\section*{Turning HCl: which polarisability components survive}

\textbf{Lecturer.} Non-interacting HCl molecules are held with their axes along the laboratory $Z$ axis, hydrogen end up. A uniform static field $F$ along $Z$ induces a mean dipole per molecule. Now one condition is changed, the distribution of the axes, while the field stays. How does the induced dipole along $Z$ respond if
\begin{itemize}
\item[(a)] every second molecule is reversed;
\item[(b)] half the axes tilt by $30^\circ$ towards $+X$ and half towards $-X$;
\item[(c)] the axes point in equal shares to four alternate corners of a cube with edges along $X,Y,Z$;
\item[(d)] all directions are equally likely?
\end{itemize}
As part (e), repeat change (d) with a field gradient as the probe. The field does not alter the chosen distribution, and permanent moments are left out of the answer.

\textbf{Student.} Induced by which tensors?

\textbf{Lecturer.} By those in the energy of a molecule in a nondegenerate state. With summation over repeated indices,
\begin{equation}
\begin{aligned}
U={}&U_0-\mu_aF_a-\tfrac12\alpha_{ab}F_aF_b-\tfrac16\beta_{abc}F_aF_bF_c-\tfrac1{24}\gamma_{abcd}F_aF_bF_cF_d\\
&-\tfrac13\Theta_{ab}F_{ab}-\tfrac13A_{a,bc}F_aF_{bc}-\tfrac16C_{ab,cd}F_{ab}F_{cd}-\tfrac16B_{ab,cd}F_aF_bF_{cd}.
\end{aligned}
\end{equation}
Here $F_{ab}=\partial_aF_b$ is the traceless field gradient, $\Theta_{ab}$ is the traceless quadrupole $\tfrac12\sum q(3r_ar_b-r^2\delta_{ab})$, and higher terms are dropped. Moments refer to the centre of mass, about which the axis is turned. I use atomic units.

\textbf{Student.} Then $\gamma$ alone has $3^4$ components. I can't predict anything from that.

\textbf{Lecturer.} Sort them by rank $L$ and parity $p$ first. A symmetric product of $k$ vectors contains $L=k,k-2,\dots$ The tensor $A$ couples ranks 1 and 2, $C$ is the symmetric square of rank 2, and $B$ couples $0+2$ with 2:
\begin{equation}
\begin{aligned}
\alpha&:0,2; &\beta&:1,3; &\gamma&:0,2,4;\\
A&:1,2,3; & C&:0,2,4; & B&:0,1,2,2,3,4.
\end{aligned}
\end{equation}
The tensors $\beta$ and $A$ are odd under inversion, the others even. The number of independent components is the number of invariants, and that is the mean character over the group.

\textbf{Student.} For HCl the group is $C_{\infty v}$. A rotation by $\varphi$ has the character $\chi_L(\varphi)=1+2\sum_{k=1}^{L}\cos k\varphi$, with mean 1. And the reflections?

\textbf{Lecturer.} Each is a half turn about a perpendicular axis followed by inversion, so its character is $p(-1)^L$. Rotations and reflections have equal weight:
\begin{equation}
n_L(C_{\infty v})=\tfrac12\left[1+p(-1)^L\right].
\end{equation}
A rank counts once if $p=(-1)^L$ and otherwise not at all. For $D_{\infty h}$ the added inversion also removes $p=-1$. The full sphere keeps $L=0$, $p=+1$. The other two groups give
\begin{equation}
\begin{aligned}
n_L(C_{2v})&=\tfrac14\left[2L+1+(-1)^L+2p(-1)^L\right],\\
n_L(T_d)&=\tfrac1{24}\left[2L+1+8\chi_L(\tfrac{2\pi}3)+3(-1)^L+6p\,\chi_L(\tfrac\pi2)+6p(-1)^L\right].
\end{aligned}
\end{equation}
Summed over the ranks, this is the table:
\begin{center}
\begin{tabular}{llcccccc}
Axes & Symmetry & $\alpha$ & $\beta$ & $\gamma$ & $A$ & $C$ & $B$\\ \hline
aligned & $C_{\infty v}$ & 2&2&3&2&3&4\\
(a) & $D_{\infty h}$ & 2&0&3&0&3&4\\
(b) & $C_{2v}$ & 3&3&6&4&6&9\\
(c) & $T_d$ & 1&1&2&1&2&2\\
(d) & sphere & 1&0&1&0&1&1
\end{tabular}
\end{center}

\textbf{Student.} I object. Every molecule is still HCl. Why should its tensors take the symmetry of the arrangement?

\textbf{Lecturer.} Each molecule keeps its own tensors, but the dipole per molecule depends on their average. An operation that maps the set of axes onto itself, shares included, leaves that average unchanged. This holds for reflections too, since they turn an HCl into an HCl.

\textbf{Student.} So in (b) the average $B$ really shows nine independent components?

\textbf{Lecturer.} No, nine is what the symmetry permits. HCl has no even-parity part of rank 3 in $B$, and rotations do not mix ranks. That removes one, so at most eight remain.

\textbf{Student.} Fine. Now I need formulas for a tilted molecule.

\textbf{Lecturer.} Let $\mathbf n$ be the unit vector from Cl to H, and $z$ the molecular axis. Write $\alpha_\parallel=\alpha_{zz}$, $\alpha_\perp=\alpha_{xx}$, $\beta_\parallel=\beta_{zzz}$, $\beta_\perp=\beta_{xxz}$. Two components each fix
\begin{equation}
\begin{aligned}
\alpha_{ab}&=\alpha_\perp\delta_{ab}+(\alpha_\parallel-\alpha_\perp)n_an_b,\\
\beta_{abc}&=\beta_\perp(n_a\delta_{bc}+n_b\delta_{ac}+n_c\delta_{ab})+(\beta_\parallel-3\beta_\perp)n_an_bn_c.
\end{aligned}
\end{equation}
For $\gamma$, resolve the field along and across the axis. With $\gamma_\parallel=\gamma_{zzzz}$, $\gamma_\perp=\gamma_{xxxx}$, $\gamma_m=\gamma_{xxzz}$ and $\theta$ the angle between $\mathbf n$ and $Z$,
\begin{equation}
\gamma_{ZZZZ}=\gamma_\parallel\cos^4\theta+6\gamma_m\cos^2\theta\sin^2\theta+\gamma_\perp\sin^4\theta .
\end{equation}
Averaging requires the moments $m_k=\langle\cos^k\theta\rangle$:
\begin{equation}
\begin{aligned}
\bar\alpha_{ZZ}&=\alpha_\perp+(\alpha_\parallel-\alpha_\perp)m_2,\\
\bar\beta_{ZZZ}&=3\beta_\perp m_1+(\beta_\parallel-3\beta_\perp)m_3,\\
\bar\gamma_{ZZZZ}&=\gamma_\perp+(6\gamma_m-2\gamma_\perp)m_2+(\gamma_\parallel-6\gamma_m+\gamma_\perp)m_4,\\
\bar\mu_Z^{\rm ind}&=\bar\alpha_{ZZ}F+\tfrac12\bar\beta_{ZZZ}F^2+\tfrac16\bar\gamma_{ZZZZ}F^3 .
\end{aligned}
\end{equation}
For numbers I take a model HCl with assumed values in atomic units: $\alpha_\parallel=18$, $\alpha_\perp=16$, $\beta_\parallel=15$, $\beta_\perp=2$, $\gamma_\parallel=2400$, $\gamma_\perp=3600$, $\gamma_m=900$. The field is $F=0.01$. Signs and sizes belong to this model. Predict (a).

\textbf{Student.} Half the molecules are upside down, so everything cancels.

\textbf{Lecturer.} Check the table row.

\textbf{Student.} $\beta$ drops to zero, while $\alpha$ and $\gamma$ keep their counts. They are even, so they don't notice the reversal. The dipole loses $\tfrac12\beta_\parallel F^2$, a decrease because $\beta_\parallel>0$ here. In (b), the axes turn away from the field and $\alpha_\parallel>\alpha_\perp$, so the linear part falls as well. But the tilt should also drag the dipole sideways.

\textbf{Lecturer.} For one molecule it does. In the average, the linear sideways part contains $\langle n_Xn_Z\rangle$, and the two tilts cancel. What the third component of $\alpha$ records is
\begin{equation}
\bar\alpha_{XX}-\bar\alpha_{YY}=(\alpha_\parallel-\alpha_\perp)\sin^2\theta,
\end{equation}
which is $0.500$ here.

Compare the even tensors $\bar\alpha_{ZZ}$ and $\bar\gamma_{ZZZZ}$ with the odd $\bar\beta_{ZZZ}$ as the two opposite tilts of (b) grow from aligned to fully reversed. Each component is plotted relative to its aligned value, with the molecular components held at their model values. The even ones are the same at $\theta$ and $\pi-\theta$, while the odd one passes through zero when the axes lie across the field and then changes sign.

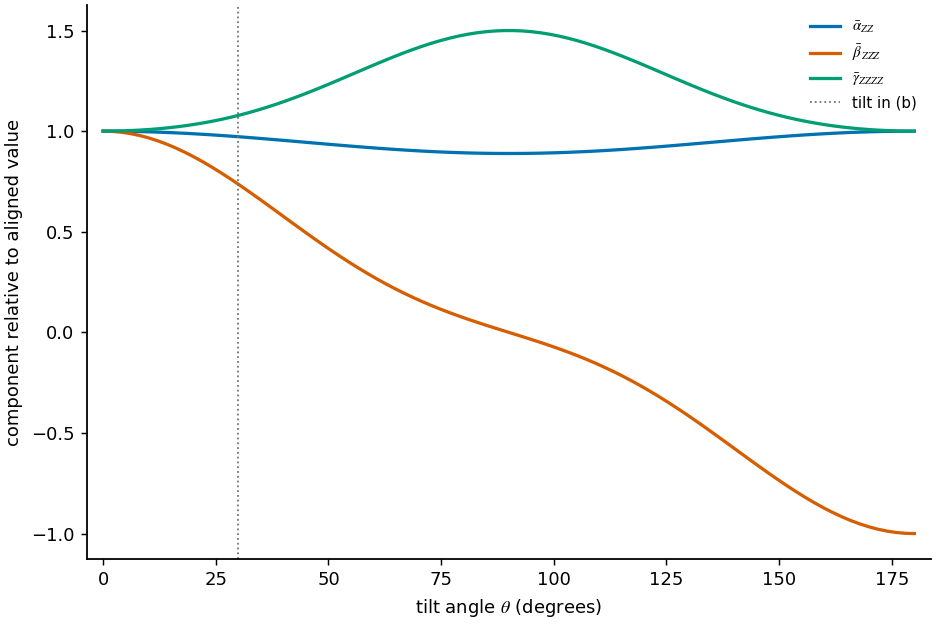

\textbf{Student.} For (c) and (d) $\alpha$ has one component, so both must give $(\alpha_\parallel+2\alpha_\perp)/3$. The linear part falls by $\tfrac23(\alpha_\parallel-\alpha_\perp)F$ in both. The quadratic part along $Z$ vanishes in both. I'd say four corners are as good as a sphere.

\textbf{Lecturer.} Not for $\gamma$. The corners have $m_4=1/9$ and the sphere has $m_4=1/5$. Here are the changes from the aligned case, in units of $10^{-3}\,ea_0$:
\begin{center}
\begin{tabular}{lccc}
Change & linear & quadratic & cubic\\ \hline
(a) & $0$ & $-0.750$ & $0$\\
(b) & $-5.00$ & $-0.198$ & $0.0312$\\
(c) & $-13.3$ & $-0.750$ & $0.111$\\
(d) & $-13.3$ & $-0.750$ & $0.120$
\end{tabular}
\end{center}

\textbf{Student.} The table of counts still leaves (c) one component of $\beta$. Where is it, if the quadratic part along $Z$ is gone?

\textbf{Lecturer.} Take the corners $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The product $n_Xn_Yn_Z$ is $1/(3\sqrt3)$ for each, so
\begin{equation}
\bar\beta_{XYZ}=\frac{\beta_\parallel-3\beta_\perp}{3\sqrt3}.
\end{equation}
Turn the field into the $XY$ diagonal, $F_X=F_Y=F/\sqrt2$. A dipole $\bar\beta_{XYZ}F^2/2$ appears along $Z$, at right angles to the field. Here it is $0.0866\times10^{-3}\,ea_0$.

\textbf{Student.} Positive, because both $\beta$ values are positive.

\textbf{Lecturer.} That isn't enough. Raise $\beta_\perp$ above $\beta_\parallel/3$ and the sign flips. In (d) the dipole is zero whatever the two values are.

\textbf{Student.} Then let me predict the cubic part in (d) by analogy with $\alpha$: one third $\gamma_\parallel$ plus two thirds $\gamma_\perp$. That is $1.33$ times $\gamma_\parallel$.

\textbf{Lecturer.} The sign of the change is right in this model, but the weights are wrong. With $m_2=1/3$ and $m_4=1/5$,
\begin{equation}
\bar\gamma_{ZZZZ}=\frac{3\gamma_\parallel+12\gamma_m+8\gamma_\perp}{15},
\end{equation}
or $1.30$ times $\gamma_\parallel$. Your guess leaves out $\gamma_m$.

\textbf{Student.} One component for the sphere, yet $\bar\gamma_{XXZZ}$ exists too.

\textbf{Lecturer.} It is tied to the first. The symmetric invariant form is $g(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})$, which gives $3g$ for $ZZZZ$ and $g$ for $XXZZ$. Hence
\begin{equation}
\bar\gamma_{XXZZ}=\tfrac13\bar\gamma_{ZZZZ}.
\end{equation}
An atom in an S state has spherical symmetry itself, so its own $\gamma$ obeys the same relation.

\textbf{Student.} Now (e). Which gradient?

\textbf{Lecturer.} An axial one, with zero field at each centre: $F_{ZZ}=G$ and $F_{XX}=F_{YY}=-G/2$. The energy $-\tfrac13\Theta_{ab}F_{ab}$ becomes $-\tfrac12G\,\Theta_{ZZ}$. Define the quadrupole polarisability by $\Theta^{\rm ind}_{ZZ}=\alpha_{2}\,G/2$. On the other side, $\Theta^{\rm ind}_{ZZ}=C_{ZZ,cd}F_{cd}=\tfrac32C_{ZZ,ZZ}G$, because $C$ is traceless in its second pair. Therefore
\begin{equation}
C_{ZZ,ZZ}=\tfrac13\alpha_2 .
\end{equation}

\textbf{Student.} For a sphere, one $\alpha_2$ is enough. But HCl has three components of $C$.

\textbf{Lecturer.} They are the polarisabilities $\alpha_{20},\alpha_{21},\alpha_{22}$ of the equally normalised quadrupole components with $|m|=0,1,2$ about the molecular axis. Aligned molecules respond with $\alpha_{20}$. What happens when they are spread over all directions?

\textbf{Student.} There are five components, since $|m|=1$ and $|m|=2$ occur twice. Their sum is a trace, so rotation preserves it, and on the sphere all five are equal:
\begin{equation}
\bar\alpha_2=\frac{\alpha_{20}+2\alpha_{21}+2\alpha_{22}}5 .
\end{equation}
If $\alpha_{20}$ is the largest, the induced quadrupole must shrink.

\textbf{Lecturer.} Take assumed values $\alpha_{20}=120$, $\alpha_{21}=90$, $\alpha_{22}=75$ and $G=0.001$, all in atomic units. The induced $\Theta_{ZZ}$ changes by $-15.0\times10^{-3}\,ea_0^2$, and the average $C_{ZZ,ZZ}$ is $30.0$.

\textbf{Student.} And the dipole that the gradient induces through $A$?

\textbf{Lecturer.} For aligned molecules it is $\tfrac13A_{Z,bc}F_{bc}=\tfrac12A_{z,zz}G$. On the sphere the count for $A$ is zero, so it disappears from the average, whatever its sign was.